Dear colleague,

The forward voltage of your SiC p-i-n diode falls as the die warms, and this can limit how wide the die may be if its steady uniform state is to be stable. Let V be the forward voltage, b the rise of local current density per kelvin at fixed voltage, H the cooling coefficient per unit area, k the thermal conductivity, h the die thickness and W the longest side. The uniform state is stable against small disturbances if

V b < H + k h π²/W².

When V b exceeds H, the steady uniform state is unstable in every die wider than

W* = π √[k h/(V b − H)].

Below I derive both statements, connect them with a voltage-current curve that you can measure, extend them to the warm-up at the start of a surge, and work out one model diode.

1. Premises

(a) The die is a rectangle, 0 ≤ x ≤ W and 0 ≤ y ≤ D, with D ≤ W and thickness h. Its temperature T(x, y, t) does not vary through the thickness. No heat leaves through the side walls.

(b) The conductivity k and the heat capacity per unit volume C are constants. The die loses the heat H (T − Tₐ) per unit area and time to a coolant at temperature Tₐ. The coefficient H is positive and the same over the whole area.

(c) Both electrodes are equipotentials, so one voltage V(t) acts across every part of the die. Current flows vertically. The local current density is a smooth function J(V, T) of the common voltage and the local temperature, and it follows both without delay.

(d) The two slopes of this function are positive:

b = (∂J/∂T) at fixed V,  g = (∂J/∂V) at fixed T.

(e) The circuit fixes the total current I, and hence the mean current density J₀ = I/(W D).

(f) "Stable" means that small disturbances decay, with terms of second order in the disturbance dropped.

Premise (d) contains your negative temperature coefficient. Along a path of constant J we have 0 = b dT + g dV, so the voltage changes by −b/g per kelvin. I call its magnitude α and write ρ for the isothermal differential resistance times area:

α = −(∂V/∂T) at fixed J = b/g,  ρ = 1/g,  b = α/ρ.     (1)

Since g is positive, b > 0 and a falling forward voltage are the same condition. Equation (1) also shows how b is obtained from two quantities measured at the terminals.

2. Heat balance

Take a column of the die with base dx dy and height h. Heat enters through its face at x at the rate −k h dy ∂T/∂x, and leaves through the face at x + dx at the rate given by the same expression evaluated there. The difference is a gain of k h (∂²T/∂x²) dx dy. The y faces give the corresponding term. The column receives the electrical power V J dx dy and gives H (T − Tₐ) dx dy to the coolant. Dividing by dx dy gives

C h ∂T/∂t = k h ∇²T + V J(V, T) − H (T − Tₐ),     (2)

where ∇² acts on x and y. The insulated side walls require ∂T/∂x = 0 at x = 0 and x = W, and ∂T/∂y = 0 at y = 0 and y = D. With angle brackets for the average over the die area, the fixed current requires

⟨J(V, T)⟩ = J₀.     (3)

In a steady uniform state the temperature is T₀ and the voltage V₀, with J(V₀, T₀) = J₀. The gradient term and the time derivative vanish, and (2) becomes

V₀ J₀ = H (T₀ − Tₐ).     (4)

3. Small disturbances

Write T = T₀ + θ(x, y, t) and V = V₀ + v(t). The voltage disturbance v has no dependence on x or y because the electrodes are equipotentials. To first order the current density changes by

δJ = b θ + g v,

and the power per unit area changes by

δ(V J) = V₀ (b θ + g v) + J₀ v.

Condition (3) says that the average of δJ is zero, so b⟨θ⟩ + g v = 0, or

v = −α ⟨θ⟩.     (5)

The circuit thus responds to the average temperature. A disturbance that heats one end and cools the other by the same amount leaves the terminal voltage unchanged to first order.

Subtract (4) from (2), insert δ(V J), and use (5) with g α = b. The result is

C h ∂θ/∂t = k h ∇²θ + (V₀ b − H) θ − (V₀ b + α J₀) ⟨θ⟩.     (6)

The second term on the right is local: a warm spot draws more current at the common voltage, and it also loses more heat to the coolant. The last term is the response of the fixed-current circuit.

4. Modes and their growth rates

The functions

cos(mπx/W) cos(nπy/D),  m, n = 0, 1, 2, …

have zero normal derivative at all four side walls. By the theorem on Fourier cosine series they form a complete orthogonal set on the rectangle, so every square-integrable disturbance is a sum of them. Each satisfies

∇²(mode) = −q² (mode),  q² = π² (m²/W² + n²/D²).

The average of each mode is zero unless m = n = 0. Indeed, for m ≥ 1 the integral of cos(mπx/W) from 0 to W is (W/mπ) sin(mπ) = 0, and the same holds in y. Equation (6) therefore does not mix the modes, and each amplitude varies as exp(s t).

For the uniform mode, m = n = 0, we have ⟨θ⟩ = θ and no gradient. The two terms in V₀ b cancel, leaving

C h s₀₀ = −(H + α J₀).     (7)

This rate is negative. If the whole die warms, its voltage falls at fixed current, so the total power falls while the cooling rises.

For every other mode ⟨θ⟩ = 0, and (6) gives

C h s = V₀ b − H − k h q².     (8)

Here the circuit offers no protection. The warm part gains the current that the cool part loses, the voltage stays where it was, and the heating of the warm part rises by V₀ b per kelvin. Cooling to the base and conduction along the die must remove this extra heat.

5. The first mode to fail and the critical width

By (8), the nonuniform mode with the smallest q² has the largest rate. If m ≥ 1, then q² ≥ π²/W². If m = 0, then n ≥ 1 and q² ≥ π²/D², which is at least π²/W² because D ≤ W. The smallest value is thus π²/W², and it belongs to cos(πx/W), with one warm end and one cool end along the longest side. In a square die the corresponding mode along y has the same rate.

If

V₀ b < H + k h π²/W²,     (9)

the rate of this mode is negative, and every other nonuniform mode has a rate no larger. The uniform mode decays by (7). All rates then lie below one negative number. By orthogonality ⟨θ²⟩ is a sum of squared amplitudes with positive weights, so the whole disturbance decays. If the inequality is reversed, the amplitude of cos(πx/W) grows exponentially. At equality its linear rate is zero, and the first-order equations do not decide the matter.

Now compare dies of different width at the same current density, thickness, cooling and material. Equation (4) and the function J(V, T) do not contain W, so V₀ and b are the same in all of them. Two cases follow.

If V₀ b ≤ H, condition (9) holds for every finite W. Cooling to the base alone takes up the extra heat of a warm spot, apart from the marginal case of equality, where conduction supplies the missing part.

If V₀ b > H, solving (9) with an equality sign gives

W* = π √[k h/(V₀ b − H)].     (10)

Dies with W < W* are stable, and dies with W > W* are unstable. This is the minimum die width for filamentation to start from small disturbances of the uniform state.

The dependence on thickness can be read from (10). At fixed k, H, V₀ and b, the critical width grows as √h, because a thicker die conducts more heat sideways for the same temperature gradient.

6. What the steady voltage-current curve tells you

Suppose you raise J₀ slowly, so that the uniform state stays steady at every point, and record V₀. A small step obeys two relations. The electrical one follows from (1), and the thermal one from differentiating (4):

dV₀ = ρ dJ₀ − α dT₀,
H dT₀ = V₀ dJ₀ + J₀ dV₀.

Eliminate dT₀ and collect the terms in dV₀:

dV₀/dJ₀ = (ρ H − α V₀)/(H + α J₀).     (11)

The denominator is positive. The slope is negative exactly when α V₀ > ρ H, and since b = α/ρ this is the condition V₀ b > H. The turning point of the steady uniform curve therefore marks the current density above which a finite W* exists, as long as the slope stays negative. Beyond the turning point a die narrower than W* remains uniform even though its steady slope is negative, because conduction along the die supplies the term k h π²/W².

Equation (11) also shows which slope belongs in b = α/ρ. It is the isothermal one, ρ. The steady slope already contains the self-heating, and putting it in place of ρ would count the heating twice.

A second form needs no separate value of H. Equation (4) gives H = V₀ J₀/(T₀ − Tₐ) when T₀ > Tₐ, and V₀ b > H becomes

α (T₀ − Tₐ) > ρ J₀.     (12)

The left side is the temperature coefficient times the temperature rise, and the right side is the differential resistance times the current density. Both are voltages.

7. The warm-up during a surge

Suppose the surge starts with a cold die; the uniform state then moves before it becomes steady. Let the current density be switched to J₀ at t = 0 and then held. The uniform temperature Θ(t) and voltage U(t) obey

C h dΘ/dt = U J₀ − H (Θ − Tₐ),  J(U, Θ) = J₀.     (13)

Subtracting (13) from (2) gives an equation of the form (6) again, with V₀ replaced by U(t) and with b and α taken at the momentary uniform state. These coefficients depend on time but not on position, so the cosine modes remain separate. The amplitude a(t) of cos(πx/W) satisfies

ln[a(t)/a(0)] = (1/C h) ∫₀ᵗ [U b − H − k h π²/W²] dt′.     (14)

Once the uniform state is steady, the integrand is constant and its sign is decided by (9).

8. A model of the p-i-n diode

To evaluate b I need a function J(V, T). Take a junction in series with a resistance-area product r that does not depend on temperature. Let the junction voltage V_j and the current density be related by

J = J_s exp[(e V_j − E_g)/(η k_B T)],  J < J_s,

with constant prefactor J_s, constant ideality factor η, band gap E_g, elementary charge e and Boltzmann constant k_B. Solving for V_j and adding r J gives

V = E_g/e − (η k_B T/e) ln(J_s/J) + r J.     (15)

Differentiation at fixed J, and then at fixed T, gives

α = (η k_B/e) ln(J_s/J),  ρ = r + η k_B T/(e J).     (16)

Both are positive for J < J_s, so premise (d) is met. At fixed J the coefficient α does not depend on T, and (15) is linear in T. Inserting (15) in (4) then gives the steady temperature in closed form:

T₀ = [H Tₐ + J₀ (E_g/e + r J₀)]/(H + α J₀).     (17)

The warm-up equation (13) is linear as well. With Θ(0) = Tₐ its solution is

Θ(t) = T₀ − (T₀ − Tₐ) exp(−t/τ),  τ = C h/(H + α J₀).     (18)

For T₀ > Tₐ the temperature rises steadily towards T₀. Meanwhile U falls, but it stays above V₀, which is positive by (4). The resistance ρ rises, so b = α/ρ falls. The product U b is therefore larger during warm-up than in the final state. A die that is unstable in the steady state is thus unstable from the first moment of the surge, and its first mode grows by more than the steady rate alone would give.

9. Numerical illustration

The surge is a current step to J₀ = 1000 A/cm², held for 10 ms, with the coolant at 300 K. The die measures 4 mm by 2 mm and is 0.15 mm thick. For the band gap I use the compiled value for 4H-SiC, 3.26 eV (Deguchi 2016), and hold it constant with temperature.

The remaining parameters are assumed, so the results belong to this model diode:

conductivity k = 200 W/(m K)
heat capacity C = 3 J/(cm³ K)
cooling coefficient H = 10 W/(cm² K)
ideality factor η = 2
current prefactor J_s = 10⁸ A/cm²
series term r = 0.2 mΩ cm²

Start with the uniform state. Equation (16) gives a forward voltage that falls by α = 1.98 mV/K. Equation (17) gives T₀ = 539 K, and (15) gives V₀ = 2.39 V. The isothermal differential resistance is ρ = 0.293 mΩ cm², so

b = α/ρ = 6.77 A/(cm² K).

Next compare heating and cooling. The extra heating of a warm spot is V₀ b = 16.2 W/(cm² K), which is larger than H. The steady slope (11) is accordingly negative, −0.151 mΩ cm². In the form (12), the voltage α (T₀ − Tₐ) = 0.474 V exceeds ρ J₀ = 0.293 V. A finite critical width exists, and (10) gives

W* = 2.19 mm.

The long side of the die exceeds W*, and the short side is below it. Along the long side, conduction contributes k h π²/W² = 1.85 W/(cm² K), which is less than the excess V₀ b − H = 6.19 W/(cm² K). The mode cos(πx/W) therefore grows. Every other nonuniform mode has m ≥ 2 or n ≥ 1, so its conduction term is at least the smaller of 4 k h π²/W² and k h π²/D². Both exceed the excess, and in the steady state all these modes decay. The instability has one warm end and one cool end.

The long side of 4 mm lies below W* at the lowest current densities shown but well above it at the surge value of 1000 A/cm², whereas the short side of 2 mm stays below W* throughout. The figure plots W* from (10) against J₀ for the steady uniform state, with the coolant at 300 K, h = 0.15 mm, H = 10 W/(cm² K) and the other model parameters held fixed. The critical width drops steeply at first and then levels off, so in the flat part a moderate reduction of the current density hardly widens the range of stable dies.

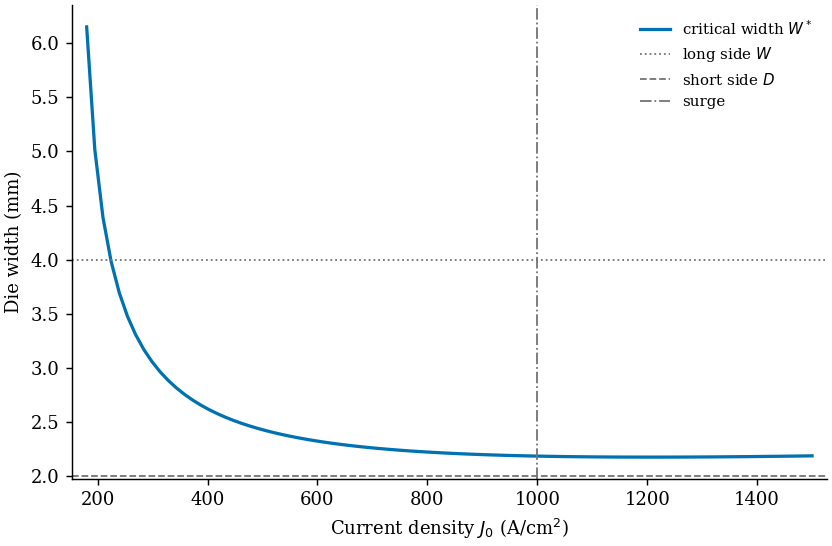

Finally, consider the time available. In the steady state the first mode grows by a factor exp(1) in 10.4 ms, while the uniform temperature settles with the time constant τ = 3.75 ms. Over the whole surge the steady rate alone would multiply the initial temperature difference by 2.63. Integrating (14) along the warm-up (18) gives the larger factor 4.17, as long as the disturbance remains small. Under the premises above, a model die of the same thickness, current density and cooling has a stable steady uniform state if its longest side is shorter than 2.19 mm.